**Leilani:** Hydrogen's 1s density gives a positive error and 2s a negative one. I blame dilution. In (b) every curve falls as the density thins out.

**Tarek:** I see the node. The curves in (b) are stacked by node count, 1s on top and 3s at the bottom.

**Leilani:** Let's agree on what is plotted. These are exact one-electron densities, fully spin-polarized and not relaxed in the LSD potential. $D=E_H+E_x+E_c$ is the part of the Hartree energy $E_H$ that LSD exchange and correlation fail to cancel; exactly, it is zero. The effective $r_s$ is $1/\langle 1/r_s\rangle$, averaged over the density, and uniform scaling changes it without changing the shape.

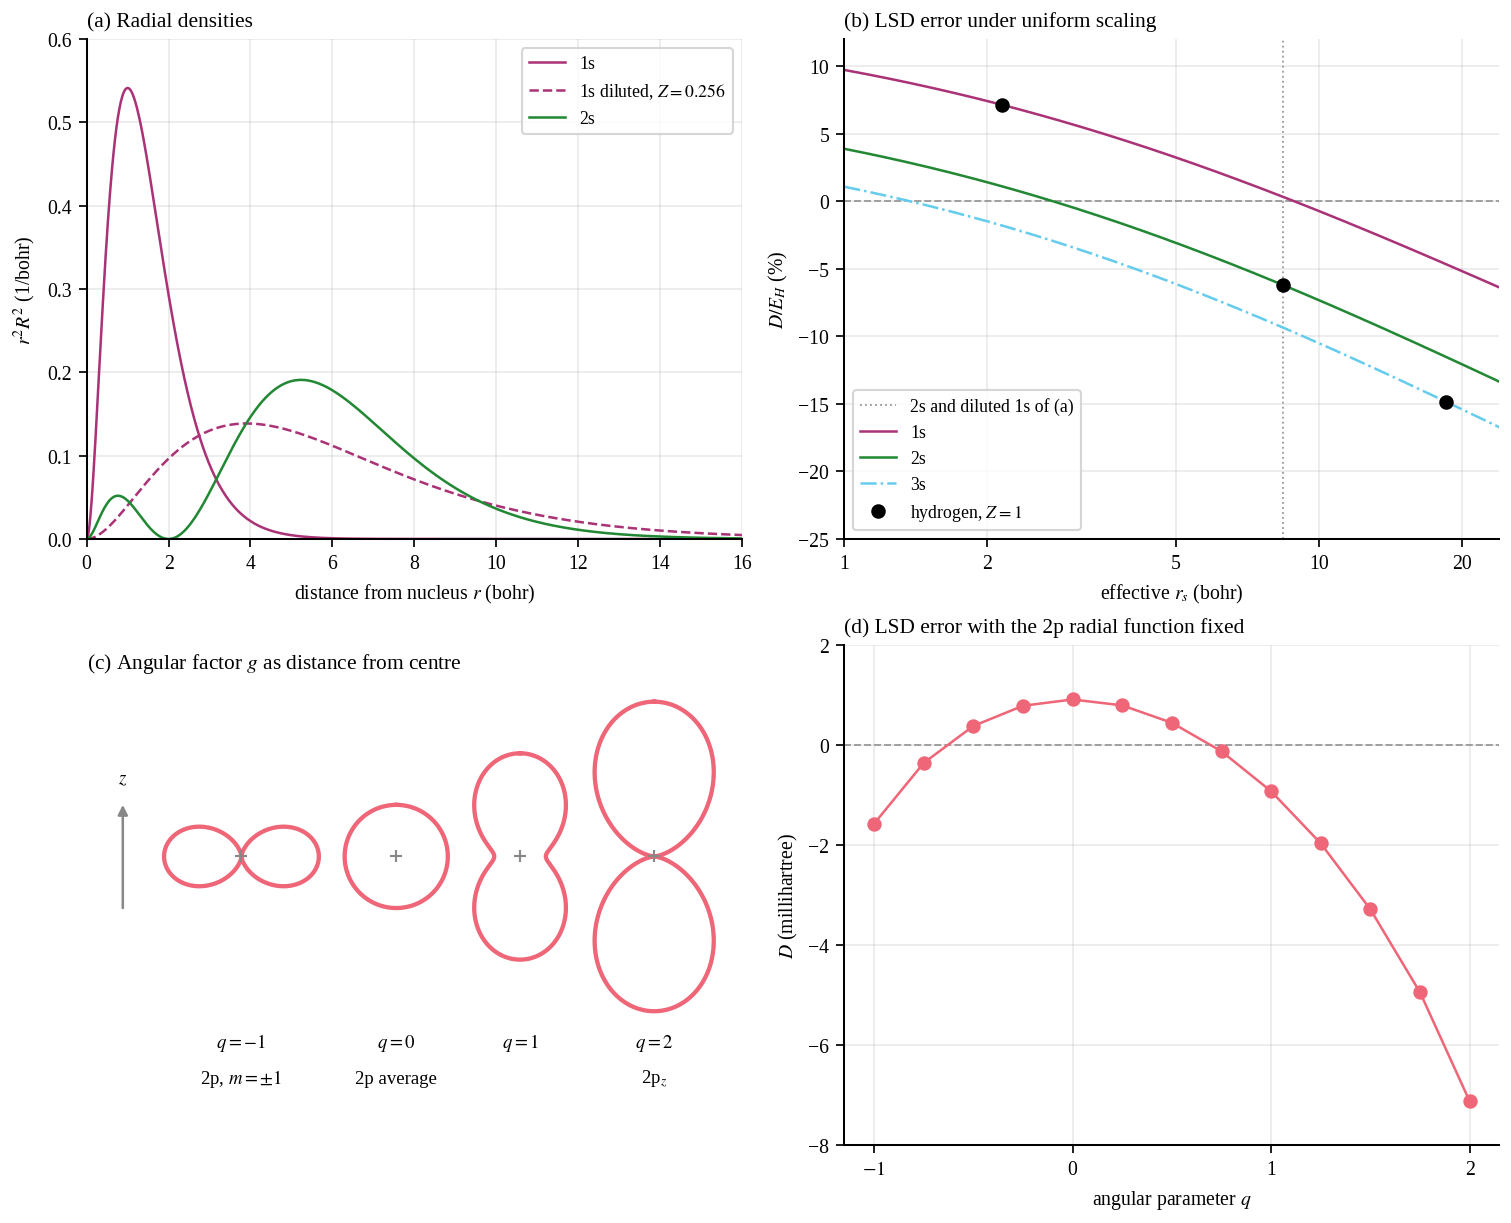

**Tarek:** Then the dotted line in (b) settles it. Start at the black dot on the magenta curve and slide along the curve to the dotted line. That is pure dilution, ending at the dashed density in (a). Where are you?

**Leilani:** Still just above zero. So dilution to the 2s value doesn't flip the sign.

**Tarek:** Now drop straight down to the black dot on the green curve. Same $r_s$, different shape.

**Leilani:** The two steps lower $D/E_H$ by almost equal amounts. And if I change shape first and dilute afterwards, I get drops of about 6 and 7 percentage points. Either way it's roughly half each, so we were both half right.

**Tarek:** I'd still credit my half to the node.

**Leilani:** "Shape" is the whole radial profile. Look at $q=1$ in (c): the outline has a waist but never reaches the centre, so the density vanishes in no direction. Then find $q=1$ in (d).

**Tarek:** Already below zero, while the sphere at $q=0$ is above, with the same 2p radial function. So the sign can flip without an angular node. For 2s, I should ask about the whole valley around $r=2$, not the single radius where the density vanishes.

**Leilani:** Against my candidate: a compact core inside a broad, thin shell, valley or no valley. How do we separate them?

**Tarek:** Fill the valley. The 2s density is proportional to $R^2=(2-r)^2e^{-r}/8$, with an outer maximum at $r=4$. Wherever $R^2$ dips below that maximum inside $r=4$, raise it to that value. The density then never rises outward, but core and shell survive.

**Leilani:** Renormalize to one electron, then scale uniformly until the effective $r_s$ is back on the dotted line. Otherwise dilution leaks into the answer. The exact $D$ is still zero, since any such density belongs to some one-electron wavefunction.

**Tarek:** Recompute all three energies and plot $D/E_H$. If the point climbs most of the way to magenta, the valley causes the shape effect. If it stays near green, your core and shell do.

**Leilani:** And if it lands midway, both matter. First we run the unfilled density through the same code: it has to reproduce the green curve's black dot.